\section*{Recovery and purity of a gas retained by a vacuum-permeate membrane}

\textbf{Conventions.} A binary gas mixture enters the high-pressure side of a membrane. A is the fast gas, B the slow gas. The stream leaving the high-pressure side is the retentate; the gas that has crossed the membrane is the permeate.

\begin{itemize}
\item $s$: membrane area passed by the stream, from $0$ at the feed to $S$ at the outlet.
\item $n_i(s)$: molar flow of gas $i$ on the high-pressure side; $n=n_A+n_B$; $x_i=n_i/n$.
\item $Q_i$: permeance, the molar flux per unit difference in partial pressure.
\item $a=Q_A/Q_B>1$: selectivity.
\item $R_i=n_i(S)/n_i(0)$: retained fraction. $R_B$ is the recovery of B.
\item $z=x_B(0)$ and $x=x_B(S)$: feed and retentate mole fractions of B, with $0<z<1$.
\end{itemize}

\textbf{Premises.} Steady state, ideal gases, no reaction, constant permeances, permeate pressure set to zero. The high-pressure side is in plug flow: uniform composition across the stream, no mixing along it. Problem 6 replaces the plug-flow premise and keeps the others.

\subsection*{Problem 1: balance on a strip}

Find the equations for $n_A(s)$ and $n_B(s)$ at total pressure $p(s)>0$. Show that the stream becomes richer in B.

\textbf{Solution.} The partial pressure of gas $i$ is $px_i$ on the high-pressure side and zero on the permeate side. The flux through the membrane is therefore $Q_ipx_i$. A strip of area $ds$ removes $Q_ipx_i\,ds$ from the stream, so
\begin{equation}
\frac{dn_A}{ds}=-Q_A\,p\,\frac{n_A}{n},\qquad
\frac{dn_B}{ds}=-Q_B\,p\,\frac{n_B}{n}.
\label{eq:strip}
\end{equation}
The two equations are coupled through $n$. Differentiate $x_B=n_B/n$:
\begin{equation}
\frac{dx_B}{ds}=\frac{1}{n}\left(\frac{dn_B}{ds}-x_B\frac{dn}{ds}\right)
=\frac{p}{n}\,x_B\left(Q_Ax_A+Q_Bx_B-Q_B\right).
\end{equation}
With $x_B=1-x_A$ the bracket is $(Q_A-Q_B)x_A$, hence
\begin{equation}
\frac{dx_B}{ds}=\frac{p}{n}\,(Q_A-Q_B)\,x_Ax_B>0 .
\end{equation}
B is enriched along the membrane, although part of it is lost.

\subsection*{Problem 2: law of retained fractions}

Eliminate the area and relate $R_A$ to $R_B$. Does a pressure drop along the module change the relation?

\textbf{Solution.} Divide each part of Eq.~(\ref{eq:strip}) by its own flow:
\begin{equation}
\frac{d\ln n_A}{ds}=-\frac{Q_Ap}{n},\qquad
\frac{d\ln n_B}{ds}=-\frac{Q_Bp}{n}.
\end{equation}
The factor $p/n$ is common to both. The ratio of the two rates is the constant $a$:
\begin{equation}
d\ln n_A=a\,d\ln n_B .
\end{equation}
Integrate from feed to outlet:
\begin{equation}
\ln R_A=a\ln R_B
\quad\Longrightarrow\quad
R_A=R_B^{\,a}.
\label{eq:retained}
\end{equation}
The pressure has cancelled before the integration. A pressure drop changes the area needed for a given $R_B$, but not the relation between $R_A$ and $R_B$. The feed composition has cancelled as well.

Since $0<R_B<1$ and $a>1$, Eq.~(\ref{eq:retained}) gives $R_A<R_B$.

\subsection*{Problem 3: modules in series}

The retentate of module 1 feeds module 2. Each permeate is withdrawn separately at zero pressure. The selectivities are $a_1$ and $a_2$, the recoveries of B are $R_1$ and $R_2$. Find the exponent that links the overall retained fractions.

\textbf{Solution.} Retained fractions multiply:
\begin{equation}
R_B=R_1R_2,\qquad R_A=R_1^{\,a_1}R_2^{\,a_2}.
\end{equation}
Write $R_A=R_B^{\,\bar a}$ and take logarithms:
\begin{equation}
\bar a=\frac{a_1\ln R_1+a_2\ln R_2}{\ln R_1+\ln R_2}.
\label{eq:series}
\end{equation}
Both logarithms are negative, so $\bar a$ is a weighted mean with positive weights and lies between $a_1$ and $a_2$. For $a_1=a_2=a$ it equals $a$. Splitting a membrane into modules of equal selectivity, with recompression between them, thus leaves Eq.~(\ref{eq:retained}) unchanged.

\subsection*{Problem 4: from retained fractions to purity}

(a) Find the retentate ratio $n_A/n_B$ and the purity $x$ as functions of $R_B$. (b) Find the recovery for a prescribed purity $x>z$. (c) Find the selectivity for prescribed purity and recovery. (d) How much purity does a small sacrifice of B buy?

\textbf{Solution.} (a) The outlet flows are $R_An_A(0)$ and $R_Bn_B(0)$. With Eq.~(\ref{eq:retained}),
\begin{equation}
\frac{n_A(S)}{n_B(S)}=\frac{n_A(0)}{n_B(0)}\,R_B^{\,a-1}.
\label{eq:ratio}
\end{equation}
The feed ratio is $(1-z)/z$, and $x=1/(1+n_A/n_B)$ at the outlet. Hence
\begin{equation}
x=\frac{z}{z+(1-z)R_B^{\,a-1}} .
\label{eq:purity}
\end{equation}
This is the recovery-purity law. At $R_B=1$ it returns $x=z$; as $R_B\to0$ it gives $x\to1$.

(b) Define the enrichment factor as the outlet ratio $n_B/n_A$ divided by its feed value:
\begin{equation}
E=\frac{x}{1-x}\,\frac{1-z}{z}.
\label{eq:E}
\end{equation}
Equation~(\ref{eq:ratio}) states $E=R_B^{-(a-1)}$, so
\begin{equation}
R_B=E^{-1/(a-1)} .
\label{eq:recovery}
\end{equation}
For fixed $E>1$ the recovery increases with $a$.

(c) Take the logarithm of Eq.~(\ref{eq:recovery}) and solve for $a$:
\begin{equation}
a=1+\frac{\ln E}{\ln(1/R_B)} .
\label{eq:areq}
\end{equation}

(d) Equation~(\ref{eq:ratio}) gives $\ln[x/(1-x)]=\mathrm{const}-(a-1)\ln R_B$. The differential of the left side is $dx/[x(1-x)]$, so
\begin{equation}
\frac{dx}{d\ln R_B}=-(a-1)\,x(1-x).
\label{eq:slope}
\end{equation}
A small relative decrease $\varepsilon$ of $R_B$ raises $x$ by $(a-1)x(1-x)\varepsilon$ to first order.

\subsection*{Problem 5: membrane area}

Let $p$ be constant. Find the area that gives the recovery $R_B$. Is the area for complete permeation finite?

\textbf{Solution.} Divide each part of Eq.~(\ref{eq:strip}) by $Q_i$ and add. Since $x_A+x_B=1$,
\begin{equation}
-\frac{1}{Q_A}\frac{dn_A}{ds}-\frac{1}{Q_B}\frac{dn_B}{ds}=p .
\end{equation}
The right side is constant. Integrate from $0$ to $S$ and insert Eq.~(\ref{eq:retained}):
\begin{equation}
S=\frac{1}{p}\left[\frac{n_A(0)\left(1-R_B^{\,a}\right)}{Q_A}
+\frac{n_B(0)\left(1-R_B\right)}{Q_B}\right].
\label{eq:area}
\end{equation}
As $R_B\to0$ the area tends to
\begin{equation}
S_0=\frac{1}{p}\left[\frac{n_A(0)}{Q_A}+\frac{n_B(0)}{Q_B}\right],
\end{equation}
which is finite. Equation~(\ref{eq:area}) decreases continuously from $S_0$ to zero as $R_B$ rises from $0$ to $1$. Each recovery between these limits therefore belongs to one area $0<S<S_0$.

\subsection*{Problem 6: what plug flow contributes}

Replace plug flow by a perfectly mixed high-pressure side, whose composition equals that of the outgoing retentate. Find $R_A$ and $E$ as functions of $R_B$, and compare with plug flow at equal recovery.

\textbf{Solution.} The whole area now sees the outlet composition. The loss of gas $i$ is
\begin{equation}
n_i(0)-n_i(S)=Q_i\,p\,S\,x_i(S).
\end{equation}
Divide the balance for A by that for B and express the flows through the retained fractions:
\begin{equation}
\frac{1-R_A}{1-R_B}=a\,\frac{R_A}{R_B}
\quad\Longrightarrow\quad
\frac{1}{R_A}=1+a\left(\frac{1}{R_B}-1\right).
\label{eq:mixed}
\end{equation}
The enrichment factor is $E=R_B/R_A$, which gives
\begin{equation}
E_{\mathrm{mix}}=a-(a-1)R_B<a .
\label{eq:Emix}
\end{equation}
For the comparison put $w=1/R_B-1>0$. Plug flow has $1/R_A=(1+w)^a$. Bernoulli's inequality for $a>1$ and $w>0$ reads
\begin{equation}
(1+w)^a>1+aw .
\end{equation}
At equal recovery of B, plug flow thus retains less A and delivers the higher purity. Its enrichment $R_B^{-(a-1)}$ grows without bound as $R_B\to0$, whereas the mixed module stays below $a$.

\subsection*{Problem 7: C$_4$F$_8$ retained, argon carrier permeating}

A model exhaust stream of 0.001 mol/s contains C$_4$F$_8$ at mole fraction 0.1; the rest is argon carrier. The high-pressure side is held at 0.2 MPa. Assumed permeances are 0.03 mol/(m$^2$\,s\,MPa) for argon and 0.001 mol/(m$^2$\,s\,MPa) for C$_4$F$_8$. The retentate is to reach a C$_4$F$_8$ mole fraction of 0.95. Find the recovery, the retained argon, the area and the permeate composition. Can a mixed module with the same permeances meet the target?

\textbf{Solution.} Argon is A, C$_4$F$_8$ is B. The selectivity is $a=$ 30. Equation~(\ref{eq:E}) gives the required enrichment $E=$ 171.

\emph{Recovery.} Equation~(\ref{eq:recovery}) yields
\begin{center}
$R_B=$ 0.838, \qquad $R_A=R_B^{\,a}=$ 0.00490.
\end{center}
The retentate carries the fraction $zR_B+(1-z)R_A=$ 0.0882 of the feed flow.

\emph{Area.} Equation~(\ref{eq:area}) gives $S=$ 0.231 m$^2$.

\emph{Permeate.} The collected permeate contains C$_4$F$_8$ at mole fraction
\begin{equation}
y_B=\frac{z(1-R_B)}{z(1-R_B)+(1-z)(1-R_A)},
\end{equation}
which is 0.0178.

\emph{Sensitivity.} At the target, $(a-1)x(1-x)=$ 1.38. By Eq.~(\ref{eq:slope}), a small relative decrease $\varepsilon$ of the recovery raises the purity by 1.38\,$\varepsilon$ to first order.

\emph{Mixed module.} By Eq.~(\ref{eq:Emix}) its enrichment stays below $a=$ 30. The target needs 171, so the mixed module cannot meet it at any recovery above zero. At the recovery found above, Eq.~(\ref{eq:mixed}) gives it a C$_4$F$_8$ mole fraction of 0.388.

The comparison of the mixed module with plug flow at equal recovery is plotted as retentate purity against $R_B$, with the feed mole fraction fixed at $z=$ 0.1 and the selectivity at $a=$ 30. The plug-flow curve crosses the target purity at $R_B=$ 0.838, whereas the mixed curve stays below the target throughout and rises only towards 0.769 as $R_B\to0$.

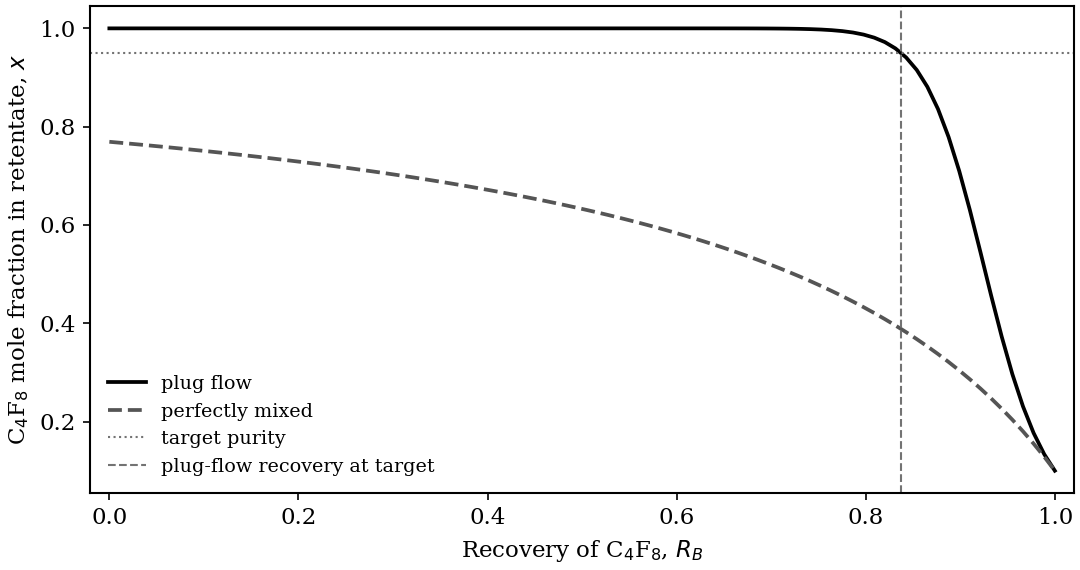

These results belong to the model with its assumed permeances.

\subsection*{Problem 8: emission account for the C$_4$F$_8$ stream}

Keep the feed, pressure and permeances of Problem 7. The permeate is vented without abatement; the retentate is captured completely. The molecular mass of C$_4$F$_8$ is 200.03 amu. (a) Find the C$_4$F$_8$ mass vented in 3600 s. (b) Express the reduction in greenhouse-gas emission relative to venting the whole feed. (c) Compare three purity targets. (d) Which selectivity gives a recovery of 0.95 at the purity of Problem 7?

\textbf{Solution.} (a) With molecular mass $m_B$, Avogadro constant $N_A$, feed flow $n(0)$ and time $t$, the vented mass is
\begin{equation}
m=m_BN_A\,n(0)\,z\,(1-R_B)\,t .
\label{eq:mass}
\end{equation}
It amounts to 11.7 g. The feed brings in 72.0 g during the same time.

(b) Let the account weight each unit mass of C$_4$F$_8$ by a constant $G$ and argon by zero. The emission is $Gm$ with the membrane and $Gm/(1-R_B)$ without it. The relative reduction is
\begin{equation}
1-\frac{Gm}{Gm/(1-R_B)}=R_B .
\end{equation}
The factor $G$ cancels: under this account, the recovery itself is the avoided fraction, here 0.838.

(c) Equations~(\ref{eq:recovery}), (\ref{eq:area}) and (\ref{eq:mass}) give:

\begin{center}
\begin{tabular}{cccc}
\hline
Purity $x$ & Recovery $R_B$ & Area (m$^2$) & Vented C$_4$F$_8$ (g)\\
\hline
0.90 & 0.859 & 0.219 & 10.1\\
0.95 & 0.838 & 0.231 & 11.7\\
0.99 & 0.791 & 0.254 & 15.0\\
\hline
\end{tabular}
\end{center}

With the membrane material fixed, each gain in purity is paid for with area and with vented C$_4$F$_8$.

(d) Equation~(\ref{eq:areq}) requires $a=$ 101, compared with 30 in the model membrane. The vented mass then falls to the fraction 0.308 of its value in part (a), at unchanged retentate purity.